Dear colleague,

Multiplying the $c$ period of a crystal with a screw axis can reverse the hand of its space group although the parent structure keeps its hand. Let $G$ be a space group with primitive lattice $L=\mathbb Z\mathbf a+\mathbb Z\mathbf b+\mathbb Z\mathbf c$, with $\mathbf c$ perpendicular to $\mathbf a$ and $\mathbf b$, and with a screw axis $n_m$ along $\mathbf c$, where $n=3,4$ or $6$. The symbol $n_m$ denotes a right-handed rotation by $2\pi/n$ about $+\mathbf c$ together with an advance $(m/n)\mathbf c$; $m$ is counted modulo $n$. Let $H$ be a subgroup of $G$ that keeps the $n$-fold rotation in its point group and has the translation lattice $L'=\mathbb Z\mathbf a+\mathbb Z\mathbf b+\mathbb Z\mathbf c'$, with $\mathbf c'=p\,\mathbf c$ and $p$ a positive integer.

**Result.**

1. The axis of $H$ is $n_{m'}$ with
$$p\,m'\equiv m \pmod n ,$$
and every solution $m'$ belongs to a subgroup.
2. A mirror image replaces $m$ by $-m$. Among the 65 Sohncke types, which are the space-group types without improper operations, this produces 11 enantiomorphic pairs.

The second part of the converse, for groups with twofold axes perpendicular to $\mathbf c$, is proved for the case that such an axis meets the $n_m$ axis. This covers $P4_m22$, $P6_m22$, $P3_m12$ and $P3_m21$.

## What the congruence says about hand

Put $d=\gcd(p,n)$. If $d$ does not divide $m$, the congruence has no solution; if it does, there are $d$ solutions modulo $n$.

Take $d=1$ first. For $n=3,4,6$ the residues coprime to $n$ are $+1$ and $-1$, so $p\equiv\pm1$ and $p^2\equiv1$. Multiplying the congruence by $p$ gives $m'\equiv pm\equiv\pm m$. Thus $p\equiv1$ keeps the axis and $p\equiv-1$ turns it into its mirror image. Hence $P4_1$ gives $P4_1$ for $p\equiv1$ and $P4_3$ for $p\equiv3\pmod 4$, and $P3_1$ gives $P3_2$ for $p\equiv2\pmod3$. For even $p$, $P4_1$ has no subgroup of the kind considered, since $d$ does not divide 1.

For $P6_222$, the case of interest for a disilicide, trying the six values of $m'$ gives this table.

| $p$ mod 6 | $m'$ | types of $H$ that keep the twofold axes perpendicular to $\mathbf c$ |
|---|---|---|
| 0 | none | none |
| 1 | 2 | $P6_222$ |
| 2 | 1, 4 | $P6_122$, $P6_422$ |
| 3 | none | none |
| 4 | 2, 5 | $P6_222$, $P6_522$ |
| 5 | 4 | $P6_422$ |

By Bieberbach's theorem, two space groups are isomorphic exactly when an affine map carries one into the other. The isomorphic subgroups in the table are therefore those of type $P6_222$ and of its mirror image $P6_422$. Their hand is that of the parent for $p\equiv1\pmod3$ and the opposite one for $p\equiv2\pmod3$. The other two types, $P6_122$ and $P6_522$, are subgroups without being isomorphic to the parent.

## First derivation: operations in real space

Write $\{R|\mathbf w\}$ for the operation $\mathbf r\mapsto R\mathbf r+\mathbf w$, and let $R$ be the rotation by $2\pi/n$. Put the origin on a screw axis, so that $g=\{R|(m/n)\mathbf c\}$ belongs to $G$.

**The condition is necessary.** Two operations of $G$ with the same rotation part differ by a lattice translation. An operation $h$ of $H$ with rotation part $R$ therefore has the form
$$h=\{R\,|\,\mathbf u+(m/n+k)\,\mathbf c\},\qquad \mathbf u\in\mathbb Z\mathbf a+\mathbb Z\mathbf b,\quad k\in\mathbb Z .$$
Apply it $n$ times. The rotations combine to the identity, and the translation becomes
$$\sum_{j=0}^{n-1}R^j\mathbf u+(m+kn)\,\mathbf c .$$
The sum over $j$ is unchanged by $R$, so it lies along the axis; each of its terms is perpendicular to the axis, so it is zero. What remains is
$$h^n=\{1\,|\,(m+kn)\,\mathbf c\}.$$
This is a pure translation in $H$, and it must belong to $L'$. Along the axis $L'$ contains the multiples of $p\mathbf c$. There is thus an integer $m'$ with
$$m+kn=p\,m' .$$
Modulo $n$ this is the congruence. The advance of $h$ is
$$\frac{m+kn}{n}\,\mathbf c=\frac{p\,m'}{n}\,\mathbf c=\frac{m'}{n}\,\mathbf c' ,$$
so $m'$ is indeed the screw index in the new cell. Another choice of $h$ with the same rotation part differs by a vector of $L'$. It changes $m'$ by a multiple of $n$ and leaves the axis symbol as it was.

**The condition is sufficient.** Let $m'$ solve the congruence, so that $pm'=m+kn$ for some integer $k$. Define
$$h=\{R\,|\,(m'/n)\,\mathbf c'\}=\{1|k\mathbf c\}\,g .$$
Both factors lie in $G$, and so does $h$. The rotation $R$ maps the lattice of $\mathbf a,\mathbf b$ onto itself and fixes $\mathbf c'$, hence $RL'=L'$. Also $h^n=\{1|m'\mathbf c'\}$ lies in $L'$. The products $h^j\{1|\mathbf t'\}$ with $\mathbf t'\in L'$ therefore form a group. Its pure translations have $j$ divisible by $n$ and belong to $L'$, so its translation lattice is $L'$. This is the required subgroup $H$.

**Perpendicular twofold axes.** Suppose that $G$ also contains a twofold rotation $U$ whose axis is perpendicular to $\mathbf c$ and meets the screw axis. Put the origin at the intersection. Then $U=\{U|\mathbf 0\}$ reverses $\mathbf c$, and it turns $R$ into $R^{-1}$ on conjugation:
$$U h U^{-1}=\{R^{-1}\,|\,-(m'/n)\,\mathbf c'\}=h^{-1}.$$
Since $U$ also maps $L'$ onto itself, adding it to $H$ gives a group with the same translations. A parent $P6_m22$ thus has a subgroup $P6_{m'}22$ for each solution $m'$.

**Mirror images.** Conjugation by the inversion $J=\{-1|\mathbf 0\}$ gives
$$J\{R\,|\,(m/n)\mathbf c\}J^{-1}=\{R\,|\,-(m/n)\mathbf c\},$$
which is $n_{-m}$. Any other improper map is the inversion followed by a proper one, so the inversion suffices to find mirror types.

Take now the known list of the 65 Sohncke types, classified up to orientation-preserving affine maps. Inversion permutes this list. It preserves the crystal class, the lattice centring and the directions of the axes. There are three cases.

- 24 types are symmorphic. Their operations are rotations about a common point combined with lattice translations. Inversion through that point maps each such group onto itself.
- 19 further types also return to themselves. Some are told apart within their class and centring by the screw axes $2_1$, $4_2$ or $6_3$ in their symbol, for which $m\equiv-m$. The others, $I2_12_12_1$, $I2_13$, $I4_1$, $I4_122$, $I4_132$ and $F4_132$, are each the one non-symmorphic type of their class and centring, so inversion has no other place to send them.
- The remaining types have a primitive lattice and an axis with $m\not\equiv-m$. Inversion exchanges them in pairs:

| class | pairs |
|---|---|
| 4 | $P4_1/P4_3$ |
| 422 | $P4_122/P4_322$, $P4_12_12/P4_32_12$ |
| 3 | $P3_1/P3_2$ |
| 32 | $P3_112/P3_212$, $P3_121/P3_221$ |
| 6 | $P6_1/P6_5$, $P6_2/P6_4$ |
| 622 | $P6_122/P6_522$, $P6_222/P6_422$ |
| 432 | $P4_132/P4_332$ |

The table contains 11 pairs. This completes the first derivation.

## Second derivation: phases in reciprocal space

The second route follows structure factors. Let $\rho$ be a real scattering density whose symmetry group is exactly $G$, and let $\rho'$ be one whose symmetry group is exactly $H$. You may picture $\rho$ as the parent crystal and $\rho'$ as its ordered form. Define
$$F(\mathbf k)=\int_{\text{cell}}\rho(\mathbf r)\,e^{2\pi i\mathbf k\cdot\mathbf r}\,d^3r,\qquad \mathbf k\in L^*,$$
with reciprocal vectors normalised to $\mathbf c^*\cdot\mathbf c=1$. Since $\mathbf c$ is perpendicular to $\mathbf a$ and $\mathbf b$, $\mathbf c^*$ lies along the axis. For $\rho'$ the cell is the enlarged one, $\mathbf k'$ runs over $L'^*$, and $\mathbf c'^*=\mathbf c^*/p$.

**The phase law.** If $\{R|\mathbf w\}$ is a symmetry of $\rho$, then $\rho(R\mathbf s+\mathbf w)=\rho(\mathbf s)$. Substituting $\mathbf r=R\mathbf s+\mathbf w$ in the integral gives
$$F(\mathbf k)=e^{2\pi i\mathbf k\cdot\mathbf w}\,F(R^{-1}\mathbf k). \tag{A}$$

**Visible reflections.** Call $\mathbf k$ visible if $F(\mathbf k)\ne0$. A translation $\mathbf t$ is a symmetry of $\rho$ exactly when $\mathbf k\cdot\mathbf t$ is an integer at every visible $\mathbf k$. Because the translations of $\rho$ are exactly $L$, the visible reflections generate the whole of $L^*$. A linear function of $\mathbf k$ that is an integer at every visible reflection is therefore an integer on all of $L^*$, even at points where $F$ vanishes. The same holds for $\rho'$ and $L'^*$.

**What the parent demands.** Let $h=\{R|\mathbf w'\}$ belong to $H$. Since $H$ is a subgroup of $G$, $h$ is a symmetry of the parent density too, as is $g=\{R|(m/n)\mathbf c\}$. Both operations have the same $R$, so law (A) for $\rho$ requires
$$\mathbf k\cdot\bigl(\mathbf w'-(m/n)\mathbf c\bigr)\in\mathbb Z$$
at every visible $\mathbf k$, and hence on all of $L^*$. Choose $\mathbf k=\mathbf c^*$, and let $\tau=\mathbf c'^*\cdot\mathbf w'$ be the advance of $h$ in units of $c'$. With $\mathbf c^*=p\,\mathbf c'^*$ the condition reads
$$p\,\tau\equiv\frac mn\pmod 1. \tag{B}$$

**What the ordered crystal demands.** Follow a reflection of $\rho'$ once around its $n$ rotated positions. Law (A), applied $n$ times, gives
$$F'(\mathbf k')=\exp\Bigl[2\pi i\Bigl(\sum_{j=0}^{n-1}R^{-j}\mathbf k'\Bigr)\cdot\mathbf w'\Bigr]F'(\mathbf k').$$
The components perpendicular to the axis cancel in the sum. If $l'$ is the third index of $\mathbf k'$, the sum equals $n\,l'\mathbf c'^*$, and the phase is $2\pi n l'\tau$. At a visible reflection it must be a multiple of $2\pi$, so $n l'\tau$ is an integer there. This is a linear function of $\mathbf k'$ and is thus an integer on all of $L'^*$. The choice $\mathbf k'=\mathbf c'^*$, with $l'=1$, gives
$$n\,\tau=m'\in\mathbb Z. \tag{C}$$
So $h$ is a screw operation $n_{m'}$ in the new cell. Inserting $\tau=m'/n$ in (B) and multiplying by $n$ yields
$$p\,m'\equiv m\pmod n .$$

**The converse.** Let $m'$ satisfy the congruence and set $h=\{R|(m'/n)\mathbf c'\}$. A parent reflection with third index $l$ has the index $l'=pl$ in the new cell. Law (A) for $h$ contains the phase factor
$$e^{2\pi i\,p l m'/n}=e^{2\pi i\,l m/n},$$
which is the factor for $g$. Every structure factor of $\rho$ thus obeys the law for $h$, and by the inverse Fourier transform $h$ is a symmetry of $\rho$. The symmetry group of $\rho$ is exactly $G$, so $h$ belongs to $G$. Around a full turn the phase $2\pi l'm'$ is a multiple of $2\pi$ at every point of $L'^*$, so $h^n$ is a translation in $L'$. Since $h$ maps $L'^*$ onto itself, $h$ and $L'$ generate a subgroup with translation lattice $L'$.

If $G$ contains a twofold rotation $U$ through the origin and perpendicular to $\mathbf c$, its phase law is $F(\mathbf k)=F(U\mathbf k)$. It reverses $l'$ and the sense of $R$. The law for $h$, written at $U\mathbf k'$, is then the law for $h^{-1}$ at $\mathbf k'$. The two laws are compatible, and $U$ can be added to $H$ without a new translation.

**Mirror images.** The inverted density $\rho(-\mathbf r)$ has structure factors $F(-\mathbf k)$, and for real $\rho$ these equal $F^*(\mathbf k)$. Complex conjugation of (A) replaces $\mathbf w$ by $-\mathbf w$, hence $m$ by $-m$. The moduli $|F|$ do not change.

The number of pairs follows here from two known classifications. Orientation-preserving affine maps sort the space groups into 230 types, and all affine maps together sort them into 219. Admitting improper maps merges each enantiomorphic pair into one type and leaves every other type alone. The number of pairs is the difference, 11.

All of them are Sohncke pairs. To see this, suppose a group contains an improper operation $S$. Conjugation by $S$ maps the group onto itself. The inversion is $S$ followed by a proper map, so the inverted group is related to the original by a proper map and has the same type. Such a group has no distinct mirror type. This completes the second derivation.

## What each route assumes

Both routes use a primitive lattice with $\mathbf c$ perpendicular to $\mathbf a$ and $\mathbf b$, unchanged $\mathbf a$ and $\mathbf b$, and a subgroup that retains the $n$-fold rotation. For the groups with perpendicular twofold axes, both take one of these axes to meet the screw axis.

The first route assumes the composition of operations and knowledge of the lattice $L'$. It needs no density and no diffraction. Its count of pairs takes the list of Sohncke types, with their symbols, as given.

The second route assumes that densities exist whose symmetry groups are exactly $G$ and $H$. It uses the completeness of the Fourier series, and for the mirror step it uses a real density. Its count takes the two totals of space-group types as given and does not use the list.

## A test on a disilicide with doubled period

Consider a model disilicide $M\mathrm{Si}_2$, with $M$ standing for Nb or Cr, and assume the type $P6_222$. In the model, flat layers lie at the heights $jc/3$, and layer $j$ follows from layer 0 by $j$ applications of the $6_2$ operation $g$. Layer 0 has a twofold axis along $\mathbf c$ and the twofold axis of $U$ in its plane. Two kinds of order double the period, and they realise the two entries for $p=2$.

**Alternating composition.** Let even and odd layers differ in composition. The operation $g$ moves every layer by one place and the translation $\mathbf c$ by three places. Both exchange the two kinds of layer and are lost. Their product moves layers by four places and survives. Its advance is $\mathbf c/3+\mathbf c=\tfrac46\mathbf c'$, so the axis is $6_4$. The rotation $U$ takes layer $j$ to layer $-j$ and survives too. The operations of the parent that remain form $P6_422$, of opposite hand to the parent's symbol, although no layer has been turned.

The step from $6_2$ to $6_4$ can be followed in the orientations of the layers, plotted against height for $p=2$. The twofold axis along $\mathbf c$ in each layer makes angles that differ by 180° equivalent, so the even layers are drawn at two sets of angles. All layers together follow the right-handed line, which rises by 60° per $c/3$, while the even layers alone also fit a left-handed line, which falls by 60° per $2c/3=c'/3$, as a $6_4$ axis requires.

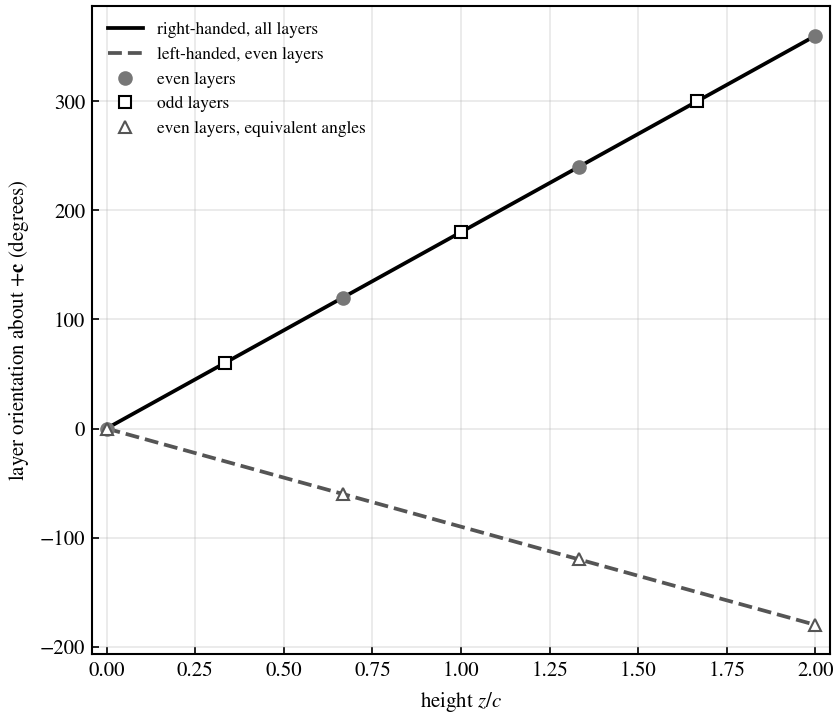

**Rotating displacement.** Let the metal atoms of layer 0 shift against silicon by a small vector $\mathbf u$ along the axis of $U$, and those of layer $j$ by $R^j\mathbf u$. After three layers the shift is $-\mathbf u$, so the period is $2\mathbf c$. Now $g$ itself survives, with advance $\mathbf c/3=\tfrac16\mathbf c'$, and the type is $P6_122$.

The axial reflections separate the two. On the row $00l'$ the rotation leaves $\mathbf k'$ fixed, and (A) becomes
$$F'(00l')\,\bigl(1-e^{2\pi i l'm'/6}\bigr)=0 .$$
For $P6_122$ a visible reflection needs $l'$ divisible by 6; for $P6_422$ it needs $l'$ divisible by 3. A nonzero structure factor at $003$ of the doubled cell thus excludes $P6_122$.

For alternating composition, let the layers have the axial scattering amplitudes $f_A$ and $f_B$, taken independent of $l'$. Summing over the six layers gives
$$F'(003)=3(f_A-f_B),\qquad F'(006)=3(f_A+f_B).$$
With the assumed values $f_A=$ 1.0 and $f_B=$ 0.8, the ratio of $|F'(003)|^2$ to $|F'(006)|^2$ is 0.0123. For an assumed parent period $c=$ 0.65 nm and a wavelength of 0.154 nm, Bragg's law puts the two reflections at scattering angles $2\theta$ of 20.5° and 41.6°.

Had the parent been $P6_422$, the alternating order would have given $P6_222$ with the same $|F'|$. Intensities proportional to $|F'|^2$ therefore leave the absolute hand open for a real density. The congruence fixes the relative one: once the hand of the parent is known, that of the ordered crystal follows from $p$ and the surviving screw operation.